**Steady etch per cycle with incomplete half-steps: the assumption of a fixed unfilled fraction**

**The result and its bookkeeping**

A cycle of directional atomic layer etching of GaN consists of a Cl₂ dose, which chlorinates the surface, and an ion step, which removes the chlorinated material. Let a be the fraction of empty sites that the dose leaves unfilled, and b the fraction of the chlorine that the ion step leaves behind. The repeated cycle then settles to

EPC/EPC_sat = (1 − a)(1 − b)/(1 − ab),  (1)

where EPC is the etch per cycle and EPC_sat is its value for a = b = 0.

The premises are these. The surface has a fixed number of sites per area, and each site holds at most one chlorine atom. The etched depth is proportional to the chlorine removed. A site that loses its chlorine is replaced by an empty one, and chlorine left behind still occupies a site. Chlorine neither desorbs nor etches during the dose, and ions remove nothing from empty sites. Both a and b are constants, with 0 < a < 1 and 0 < b < 1.

Let θ be the fraction of sites occupied just before a dose, and x the fraction occupied just after it. The two half-steps of the steady cycle give

1 − x = a(1 − θ),  θ = bx.  (2)

Elimination of θ gives x = (1 − a)/(1 − ab). The ion step removes the fraction 1 − b of this chlorine, so EPC/EPC_sat = (1 − b)x, which is equation (1).

**Where the assumption enters**

The assumption examined here is that a is the same number for every starting coverage θ. It enters in the first half of equation (2). The dose in the steady cycle starts from the coverage θ = bx, whereas a may have been determined by a dose on an empty surface. Equation (1) uses one value for both.

This amounts to a statement about the kinetics. Write u for the fraction of empty sites during the dose, and let it obey du/dt = −f(u) at constant gas pressure. If a dose of any duration t turns every initial u into a(t)u, then differentiation at t = 0 gives f(u) = −a′(0)u. The rate must therefore be proportional to the first power of u. Conversely, du/dt = −ku with constant k gives a = exp(−kt), whatever the starting coverage.

A Cl₂ molecule that dissociates on the surface places two chlorine atoms. Suppose that it needs two adjacent empty sites to do so, and that the adsorbed atoms rearrange fast enough for the occupations of neighbouring sites to stay uncorrelated. The probability of finding both sites empty is then u², and the rate law becomes

du/dt = −k₂u².  (3)

All other premises are kept, including the constant b.

**The unfilled fraction for pair adsorption**

Let the dose last a time t_d, and define κ = k₂t_d. Integration of equation (3) from the initial value u to the final value u′ gives

1/u′ − 1/u = κ,  so  u′ = u/(1 + κu).

The unfilled fraction A = u′/u is now a function of the starting coverage θ = 1 − u:

A(θ) = 1/[1 + κ(1 − θ)].

From here on, a denotes the value for an initially empty surface, a = A(0) = 1/(1 + κ). Hence κ = (1 − a)/a, and

A(θ) = a/[1 − (1 − a)θ].  (4)

For θ > 0 this is larger than a. Leftover chlorine lowers the number of empty pairs by a larger factor than the number of empty sites, so the same dose fills a smaller fraction of the empty sites.

**The first correction**

The small parameter is b, at fixed a. Before the dose, the steady coverage is θ = bx. To first order in b, the value x = 1 − a of the case b = 0 suffices here, so θ = b(1 − a). Equation (4) then gives

A = a + ab(1 − a)² + O(b²).

Insert this into the balance 1 − x = A(1 − θ):

x = 1 − [a + ab(1 − a)²][1 − b(1 − a)] + O(b²)
 = (1 − a) + ab(1 − a) − ab(1 − a)² + O(b²)
 = (1 − a)(1 + a²b) + O(b²).

With constant a, the corresponding expansion is x = (1 − a)(1 + ab) + O(b²). The factor 1 − b is common to both etch rates and cancels in their ratio:

EPC_pair/EPC_const = 1 − ab(1 − a) + O(b²).  (5)

Here EPC_const is the value from equation (1), and EPC_pair is the value for pair adsorption with the same a on an empty surface and the same b. The first relative correction is thus −ab(1 − a). It is the product of the leftover coverage b(1 − a) and the unfilled fraction a, with a minus sign.

At fixed b the magnitude of this term is greatest at a = 1/2, where it equals b/4. It vanishes as a → 0, because the dose then fills all sites under either law. It also vanishes as a → 1, because hardly any chlorine is then present to be left behind.

**The steady state without expansion in b**

The size of the omitted terms follows from solving the balance in full. With θ = bx, equation (4) turns 1 − x = A(θ)(1 − θ) into

b(1 − a)x² − (1 + b − 2ab)x + (1 − a) = 0.

The left side is 1 − a > 0 at x = 0 and −a(1 − b) < 0 at x = 1. One root therefore lies between 0 and 1, and the other lies above 1. With S = 1 + b − 2ab, the physical root is

x = 2(1 − a)/{S + √[S² − 4b(1 − a)²]},  (6)

and EPC_pair/EPC_sat = (1 − b)x.

The cycle does settle to this value. One full cycle maps the coverage x after a dose to

g(x) = 1 − (1 − bx)/[1 + κ(1 − bx)],

whose derivative is g′(x) = b/[1 + κ(1 − bx)]². For 0 ≤ x ≤ 1 the derivative lies between 0 and b. Each cycle therefore reduces the distance from the steady state at least by the factor b.

The sign of the correction also holds beyond first order. Since A(θ) > a for θ > 0, the map g lies below the corresponding map for constant a at every x > 0. At the steady coverage for constant a, g(x) − x is therefore negative. Because g(x) − x decreases with x, its zero lies at a smaller coverage. Pair adsorption thus lowers the steady etch per cycle for all a and b between 0 and 1.

Expansion of equation (6) to second order in b gives the next term of the ratio:

EPC_pair/EPC_const = 1 − ab(1 − a) + a²b²(1 − a)(1 − 2a) + O(b³).  (7)

**Size for slow chlorination of GaN**

Take a model GaN surface exposed to Cl₂ at a pressure p = 0.1 Pa and a temperature T = 300 K for t_d = 4 s. For an ideal gas in equilibrium, with molecular mass m = 70.9 amu, the flux of molecules onto the surface is

Φ = p/√(2πmk_BT) = 1.81 × 10¹⁷ cm⁻² s⁻¹.

The site density is assumed to be n_s = 10¹⁵ cm⁻². The probability that a molecule striking an empty surface dissociates and stays is assumed to be s₀ = 0.001. Each such event fills two sites, and its probability scales as u², so

k₂ = 2s₀Φ/n_s = 0.361 s⁻¹.

The dose then has κ = 1.45, and on an empty surface it leaves the fraction a = 0.409 of the sites unfilled. The ion step is assumed to leave b = 0.2 of the chlorine behind.

For these values, equation (1) gives EPC/EPC_sat = 0.515, while equation (6) gives 0.491 for pair adsorption. The reduction relative to equation (1) is 4.74 %. The first correction alone, ab(1 − a), predicts 4.83 %, and the two correction terms of equation (7) together predict 4.76 %.

With an assumed saturated value EPC_sat = 0.25 nm, the etch per cycle falls from 0.129 nm to 0.123 nm. Over 200 cycles in the steady state, the difference in depth is 1.22 nm. These are results for the model surface, since they rest on the assumed s₀, n_s, b and EPC_sat.

The dose time changes a and thereby the correction. The other inputs are held fixed in this table; the last two columns give the relative reduction of the etch per cycle.

Dose time (s) | a | EPC/EPC_sat, constant a | EPC/EPC_sat, pairs | Full reduction (%) | ab(1 − a) (%)
--- | --- | --- | --- | --- | ---
1 | 0.735 | 0.249 | 0.238 | 4.18 | 3.90
4 | 0.409 | 0.515 | 0.491 | 4.74 | 4.83
16 | 0.147 | 0.703 | 0.686 | 2.45 | 2.51

The reduction is larger at the middle dose time than at either of the others. This follows the factor a(1 − a) in equation (5). The first correction is greatest at κ = 1, that is, at a dose time 1/k₂ = 2.77 s, where it amounts to b/4 = 5 %.

How well does the first correction ab(1 − a) reproduce the full reduction when the dose time and the leftover fraction b change? The figure compares the two for b = 0.2 and b = 0.5, with the pressure at 0.1 Pa, the temperature at 300 K, and s₀ and n_s as assumed above. The first correction is too small for short doses and too large for long ones, and the gap is clearly wider at the larger b.

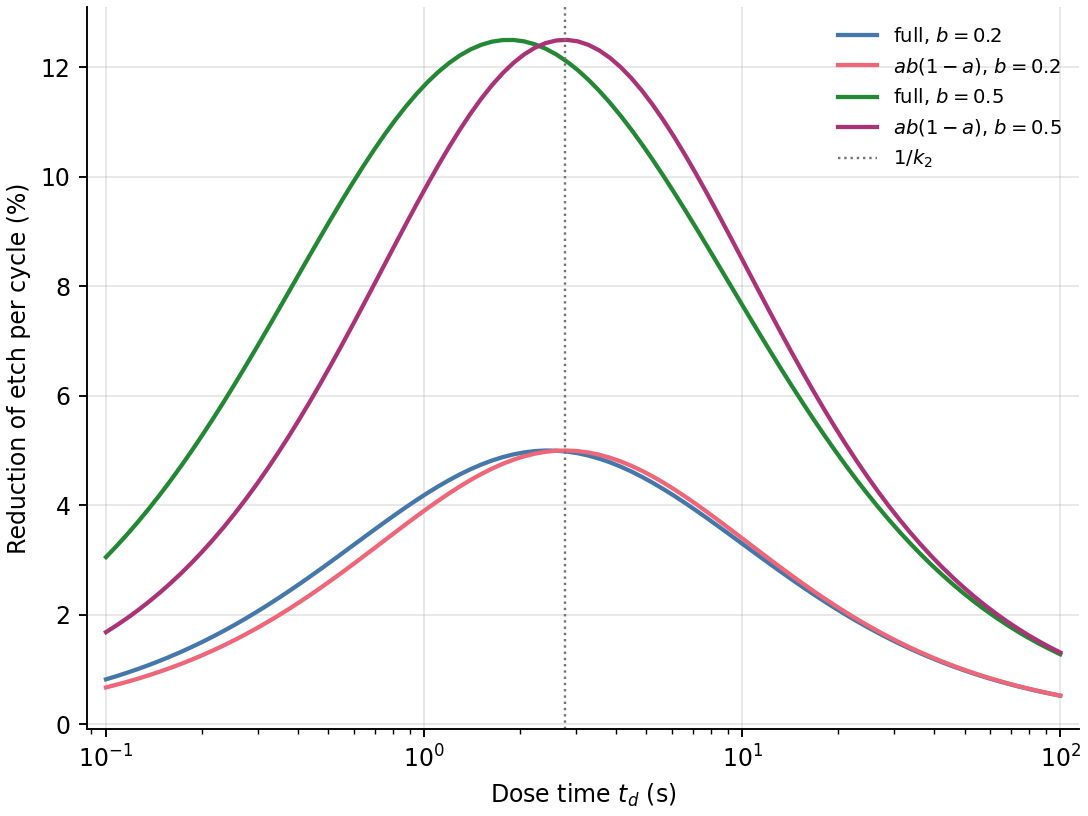

**What remains of the original formula**

Equation (2) needs the unfilled fraction for the coverage that actually precedes the dose. If a in equation (1) is replaced by the steady-cycle value

a_ss = A(bx) = 1/[1 + κ(1 − bx)],

with x from equation (6), the balance is satisfied, and equation (1) returns the etch per cycle for pair adsorption without further correction. For the dose of 4 s, a_ss = 0.441, compared with a = 0.409 on an empty surface.

The correction −ab(1 − a) is therefore the cost of carrying a value of a from an empty surface to one that still holds chlorine. With pair adsorption, equation (1) keeps its form, but a becomes a property of the whole cycle: it depends on b as well as on the dose.